## Problem

A solder joint is aged at 150 °C for 1000 hours and then loaded in a drop at a strain rate of 100 s⁻¹. Decide whether the solder flows or the intermetallic layer breaks. Find the transition strain rate after this ageing, and the ageing time at which the drop becomes brittle.

The joint is a model system:

- The solder does not harden with strain. Its yield stress at strain rate $r$ is its flow stress, $\sigma_f(r)=C\,(r/r_0)^m$, with $r_0=1\ \mathrm{s^{-1}}$ and $m>0$.
- While the solder flows, the tensile stress at the interface is $B\sigma_f$.
- The layer grows from zero thickness as $h=\sqrt{kt}$ and contains a flaw of depth $a=\lambda h$.
- The layer breaks at the stress $\sigma_c=K_c/(Y\sqrt{\pi a})$.
- Ageing changes $a$ alone. The other parameters are those at the temperature of the drop, except $k$, which belongs to the ageing temperature.

| Parameter | Assumed value |
|---|---|
| $C$ | 80 MPa |
| $m$ | 0.1 |
| $B$ | 2.5 |
| $K_c$ | 0.9 MPa m^½ |
| $Y$ | 1.1 |
| $\lambda$ | 0.5 |
| $k$ | 10⁻¹⁷ m²/s |

A quasi-static test at $r_q$ = 0.001 s⁻¹ gives the yield stress $\sigma_f(r_q)$ = 40.1 MPa according to the flow law.

## Wrong attempt

**This attempt is wrong, and so is its answer.**

1. After ageing, the layer thickness is 6000 nm and the flaw depth is 3000 nm. The layer therefore breaks at $\sigma_c$ = 267 MPa.
2. The solder yields at 40.1 MPa, so the interface stress in the drop is $B\sigma_f(r_q)$ = 100 MPa.
3. This is below $\sigma_c$, so the solder flows first.
4. Setting $\sigma_c=B\sigma_f(r_q)$ and solving for time gives the onset of brittle fracture at 5.00 × 10⁴ hours.

**Wrong answer:** the aged joint is ductile in the drop and stays so until 5.00 × 10⁴ hours.

## Symptom

The drop rate appears nowhere in the attempt. The same answer would follow for every loading rate, although the flow law with $m>0$ makes the interface stress required for flow rise with rate. No transition rate can be obtained from it.

Substitution confirms the fault. At the predicted onset, the layer breaks at 100 MPa, while flow at the drop rate requires 317 MPa at the interface. The two stresses should be equal there.

## Faulty line

Line 2 is at fault. It uses $\sigma_f(r_q)$ where the drop requires $\sigma_f(r_d)$, with $r_d$ the drop rate. Line 1 is correct. Lines 3 and 4 inherit the error.

## Mended derivation

As the load rises, the interface stress climbs until it reaches the smaller of $B\sigma_f(r)$ and $\sigma_c$. If $B\sigma_f(r)$ is smaller, the solder flows first and the joint is ductile. If $\sigma_c$ is smaller, the layer breaks first and the joint is brittle. The brittle condition is

$$BC\left(\frac{r}{r_0}\right)^m>\frac{K_c}{Y\sqrt{\pi a}}.$$

Since $m>0$, the left side increases with $r$, and the condition holds above the transition rate

$$r^*=r_0\left[\frac{K_c}{BCY\sqrt{\pi a}}\right]^{1/m}.$$

With $a=\lambda\sqrt{kt}$, the root $\sqrt a$ grows as $t^{1/4}$. The bracket therefore falls as $t^{-1/4}$, and

$$r^*\propto t^{-1/(4m)}.$$

Doubling the ageing time divides the model's transition rate by 5.66.

After 1000 hours the transition rate is $r^*$ = 17.7 s⁻¹. The drop rate of 100 s⁻¹ lies above it, so the joint is brittle. The stresses agree with this: flow would require $B\sigma_f(r_d)$ = 317 MPa, and the layer breaks at 267 MPa.

For the onset time at a rate $r$, set the two stresses equal and solve for the flaw depth:

$$a_b=\frac1\pi\left[\frac{K_c}{YBC(r/r_0)^m}\right]^2.$$

The growth law then gives

$$t_b(r)=\frac{a_b^2}{\lambda^2k}
=\frac{1}{\pi^2\lambda^2k}\left[\frac{K_c}{YBC(r/r_0)^m}\right]^4.$$

At the drop rate, $t_b$ = 500 hours.

**Correct answer:** the transition rate after ageing is 17.7 s⁻¹. The joint is brittle in the drop, and has been so since 500 hours of ageing.

## Size of the error

The quasi-static value makes the interface stress required for flow too small by the factor

$$\frac{\sigma_f(r_d)}{\sigma_f(r_q)}=\left(\frac{r_d}{r_q}\right)^m,$$

which is 3.16 here. Because $t_b$ varies as the inverse fourth power of that stress, the onset time is too long by the factor

$$\frac{t_b(r_q)}{t_b(r_d)}=\left(\frac{r_d}{r_q}\right)^{4m},$$

which is 100. The wrong attempt gives 5.00 × 10⁴ hours instead of 500 hours. The ageing time of 1000 hours lies between the two, so the slip reverses the verdict from brittle to ductile.

The plot below shows the transition rate $r^*$ against ageing time, with the tabulated parameters held fixed; the joint is brittle above the curve and ductile below it. The curve meets the drop rate at 500 hours and the quasi-static rate only at 5.00 × 10⁴ hours. At 1000 hours the drop rate lies above the curve and the quasi-static rate below it.

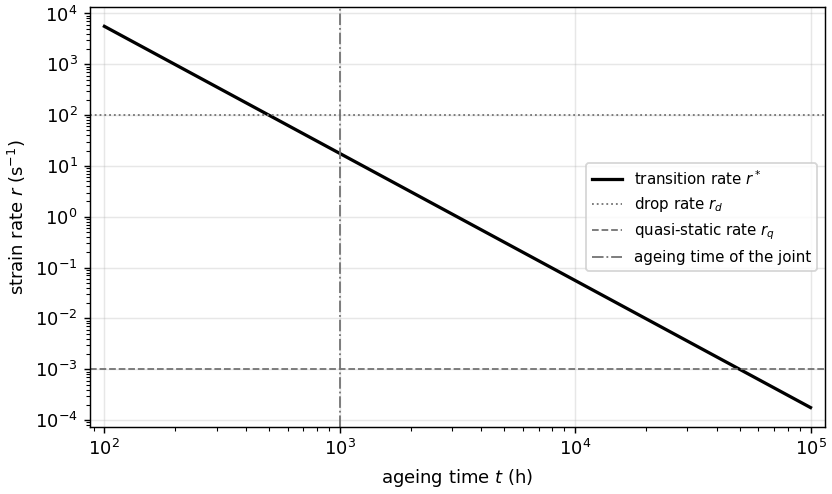

